# Oxygen in ZnTe: which host lattice, which hopping, which impurity potential?

## Problem

An oxygen atom replaces one tellurium atom in a model of ZnTe. The model has one orbital per anion site, and the anion sites form a face-centred cubic (fcc) lattice. The host has site energy zero and hopping matrix element $-t$ between nearest neighbours, with $t>0$. Oxygen changes the energy of its own site by $U=-u$ and changes nothing else. Spin and electron–electron interaction are left out.

Three hosts are candidates: a single nearest-neighbour row of anion sites (a chain), a single (001) plane of them (a square lattice), and the full fcc lattice. The following data, as a supercell calculation would yield them, are made for this exercise and rounded.

| Quantity | Value | Standard error |
|---|---|---|
| Depth $\varepsilon$ of the bound level below the band bottom | 0.40 eV | 0.02 eV |
| Full width $B$ of the host band | 4.0 eV | 0.1 eV |
| Weight $w$ of the bound state on the oxygen site | 0.77 | 0.02 |

The errors are independent and are carried through to first order. A host is rejected if its predicted weight misses the datum by more than three combined standard errors.

- **(a)** Derive the bound-state condition and the weight. *(5 points)*
- **(b)** Find the host Green function below the band for each candidate. *(7 points)*
- **(c)** Identify the host. *(5 points)*
- **(d)** Infer $t$ and $U$ with their errors. *(5 points)*
- **(e)** Find by how much $u$ exceeds the smallest value that binds, with its error. *(3 points)*

## Solution

### (a) Bound state and weight

Let $H_0$ be the host Hamiltonian and $G(E)=\langle 0|(E-H_0)^{-1}|0\rangle$ its Green function at the oxygen site $0$. For $E$ outside the band, the Schrödinger equation $(E-H_0)|\psi\rangle=U|0\rangle\psi_0$ gives

$$|\psi\rangle=U\psi_0\,(E-H_0)^{-1}|0\rangle .$$

Its component on site $0$ gives the condition $U\,G(E)=1$. Normalisation gives

$$1=U^2|\psi_0|^2\langle 0|(E-H_0)^{-2}|0\rangle=-U^2|\psi_0|^2\,\frac{dG}{dE},$$

so that, with $U=1/G$,

$$w=|\psi_0|^2=-\frac{G^2}{dG/dE}.$$

Let the band bottom be $-Zt$, where $Z$ is the number of nearest neighbours, and put $E=-Zt-\varepsilon$ and $x=\varepsilon/t$. Below the band $G$ is negative, so write $G=-g(x)/t$. Then

$$u=\frac{t}{g(x)},\qquad w=-\frac{g(x)^2}{g'(x)}. \tag{1}$$

The function $g$ is the average of $1/(x+Z-S)$ over the Brillouin zone, where $S$ is the sum of the phase factors to the $Z$ neighbours. Since $S\le Z$, $g$ is positive and falls as $x$ grows. Each pair $(\varepsilon,t)$ therefore fixes one $u$, and each $u$ allows at most one level below the band.

### (b) The three Green functions

**Band widths.** With angles $\theta_i$ running over $2\pi$, the sums are

- chain: $S=2\cos\theta_1$, from $-2$ to $2$, so $B=4t$;
- square: $S=2(\cos\theta_1+\cos\theta_2)$, from $-4$ to $4$, so $B=8t$;
- fcc: $S=4(\cos\theta_1\cos\theta_2+\cos\theta_2\cos\theta_3+\cos\theta_3\cos\theta_1)$.

The fcc sum is linear in each cosine, so its extremes lie where all cosines are $\pm1$. They are $12$ and $-4$, hence $B=16t$. The cube of angles holds two fcc Brillouin zones, so averaging over it gives the zone average.

**Two integrals.** For $A>|D|$,

$$\frac1\pi\int_0^\pi\frac{d\theta}{A-D\cos\theta}=\frac1{\sqrt{A^2-D^2}}. \tag{2}$$

For $a>|b|$ and $c>|d|$, the substitution $\tan(\theta/2)=\sqrt{(a-b)/(a+b)}\,\tan\chi$ gives

$$\frac1\pi\int_0^\pi\frac{d\theta}{\sqrt{(a-b\cos\theta)(c+d\cos\theta)}}=\frac{2}{\pi}\frac{K(m)}{\sqrt{(a+b)(c+d)}},\quad m=1-\frac{(a-b)(c-d)}{(a+b)(c+d)}. \tag{3}$$

Here $K(m)=\int_0^{\pi/2}d\chi\,(1-m\sin^2\chi)^{-1/2}$, with the parameter $m$ as argument.

**Chain.** Equation (2) with $A=x+2$, $D=2$ gives

$$g_1=\frac1{\sqrt{x(x+4)}} .$$

With (1) this is $u^2=E^2-4t^2$, or $|E|=\sqrt{U^2+4t^2}$.

**Square.** Equation (2) for one angle leaves the root of $(x+2-2\cos\theta)(x+6-2\cos\theta)$. Equation (3) with $a=x+2$, $b=2$, $c=x+6$, $d=-2$ then gives

$$g_2=\frac{2}{\pi(x+4)}\,K\!\left(\frac{16}{(x+4)^2}\right).$$

**Fcc.** Integrate over $\theta_3$ with $A=12+x-4\cos\theta_1\cos\theta_2$ and $D=4(\cos\theta_1+\cos\theta_2)$. The factors $A-D$ and $A+D$ have the form needed in (3) for the angle $\theta_2$, with

$$a=12+x-4\cos\theta_1,\quad b=4(1+\cos\theta_1),\quad c=12+x+4\cos\theta_1,\quad d=4(1-\cos\theta_1).$$

Both $a+b$ and $c+d$ equal $16+x$. With $\varphi=\theta_1$,

$$g_3=\frac{2}{\pi^2(16+x)}\int_0^\pi K\!\left(\frac{16(12+x+4\cos^2\varphi)}{(16+x)^2}\right)d\varphi .$$

### (c) Which host?

For each host, $B$ gives $t$, the ratio $x=\varepsilon/t$ follows, and (1) gives $u$ and a predicted weight. The datum for $w$ remains as a test.

The predicted weight depends on $\varepsilon$ and $B$ through $x$, which is proportional to $\varepsilon/B$. Differentiating (1) gives its error:

$$\sigma_{\rm pred}=\left|x\left(\frac{g^2g''}{g'^2}-2g\right)\right|\sqrt{\left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2+\left(\frac{\sigma_B}{B}\right)^2}. \tag{4}$$

The deviation from the datum, in combined standard errors, is $z=|w-w_{\rm pred}|/\sqrt{\sigma_w^2+\sigma_{\rm pred}^2}$.

| Host | $t$ (eV) | $u$ (eV) | $w_{\rm pred}$ | $\sigma_{\rm pred}$ | $z$ |
|---|---|---|---|---|---|
| Chain | 1.00 | 1.33 | 0.553 | 0.012 | 9.4 |
| Square | 0.500 | 1.82 | 0.668 | 0.012 | 4.4 |
| Fcc | 0.250 | 2.99 | 0.762 | 0.0087 | 0.35 |

The chain and the square lattice are rejected. The fcc host agrees with the datum within one combined standard error. **The host is the full fcc lattice.**

At every depth shown, the predicted weight is smallest for the chain and largest for the fcc lattice. The curves give $w_{\rm pred}$ from (1) against the level depth $\varepsilon$, with the band width held at $B=$ 4.0 eV for all three hosts. The datum lies close to the fcc curve and well above the other two.

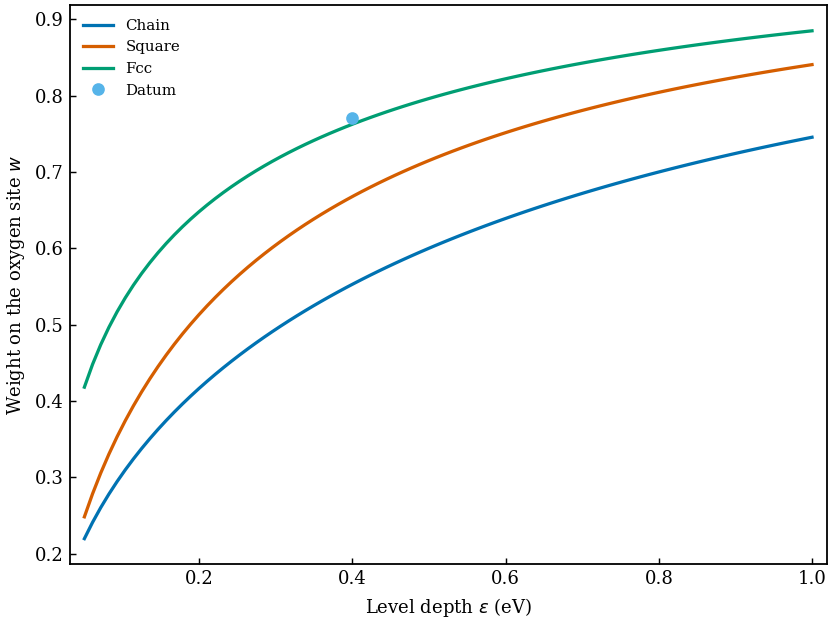

### (d) Hopping and impurity potential

From $B=16t$,

$$t=\frac{B}{16},\qquad \sigma_t=\frac{\sigma_B}{16}.$$

For $u$, differentiate (1) at fixed $t$:

$$\left(\frac{\partial u}{\partial\varepsilon}\right)_B=-\frac{g'}{g^2}=\frac1w .$$

If $\varepsilon$ and $B$ are both multiplied by the same factor, $x$ stays fixed and $u$ is multiplied by that factor. Euler's theorem for homogeneous functions of degree one then gives

$$\varepsilon\frac{\partial u}{\partial\varepsilon}+B\frac{\partial u}{\partial B}=u,
\qquad\text{so}\qquad
\frac{\partial u}{\partial B}=\frac{u-\varepsilon/w}{B}.$$

Hence

$$\sigma_u^2=\left(\frac{\sigma_\varepsilon}{w}\right)^2+\left[\left(u-\frac{\varepsilon}{w}\right)\frac{\sigma_B}{B}\right]^2, \tag{5}$$

where $w$ is the predicted fcc weight. The level depth contributes 0.026 eV and the band width 0.062 eV, so the band width is the larger source of error.

**Result:**

- $t=$ 0.250 eV, with standard error 0.0063 eV;
- $U=-u=$ −2.99 eV, with standard error 0.067 eV.

### (e) Distance from the binding threshold

A level below the band requires $u>t/g(0^+)$. The three hosts differ in this limit.

- **Chain:** $g_1$ diverges as $1/(2\sqrt x)$, so every $u>0$ binds.
- **Square:** $K(m)\to\tfrac12\ln[16/(1-m)]$ as $m\to1$, and $1-m\to x/2$. Thus $g_2\to\ln(32/x)/(4\pi)$. Every $u>0$ binds, and for $u\ll t$ the depth is $\varepsilon\simeq 32t\,e^{-4\pi t/u}$.
- **Fcc:** $g_3$ tends to the finite value $W/12$, with Watson's integral

$$W=\frac{9\,\Gamma(1/3)^6}{2^{14/3}\pi^4}=1.3447.$$

The fcc threshold is therefore $u_c=12t/W=$ 8.92 $t$, which is 2.23 eV for the inferred hopping. The excess is

$$\Delta=u-u_c=0.762\ \text{eV}.$$

The errors of $u$ and $u_c$ are not independent, since both depend on $B$. The excess is itself homogeneous of degree one in $\varepsilon$ and $B$, and $u_c$ does not depend on $\varepsilon$. The argument of part (d) therefore gives

$$\sigma_\Delta^2=\left(\frac{\sigma_\varepsilon}{w}\right)^2+\left[\left(\Delta-\frac{\varepsilon}{w}\right)\frac{\sigma_B}{B}\right]^2,$$

or $\sigma_\Delta=$ 0.027 eV. This is less than half of $\sigma_u$, because a change of $B$ shifts $u$ and $u_c$ in the same direction. Within this model, the oxygen potential exceeds the binding threshold by more than ten standard errors.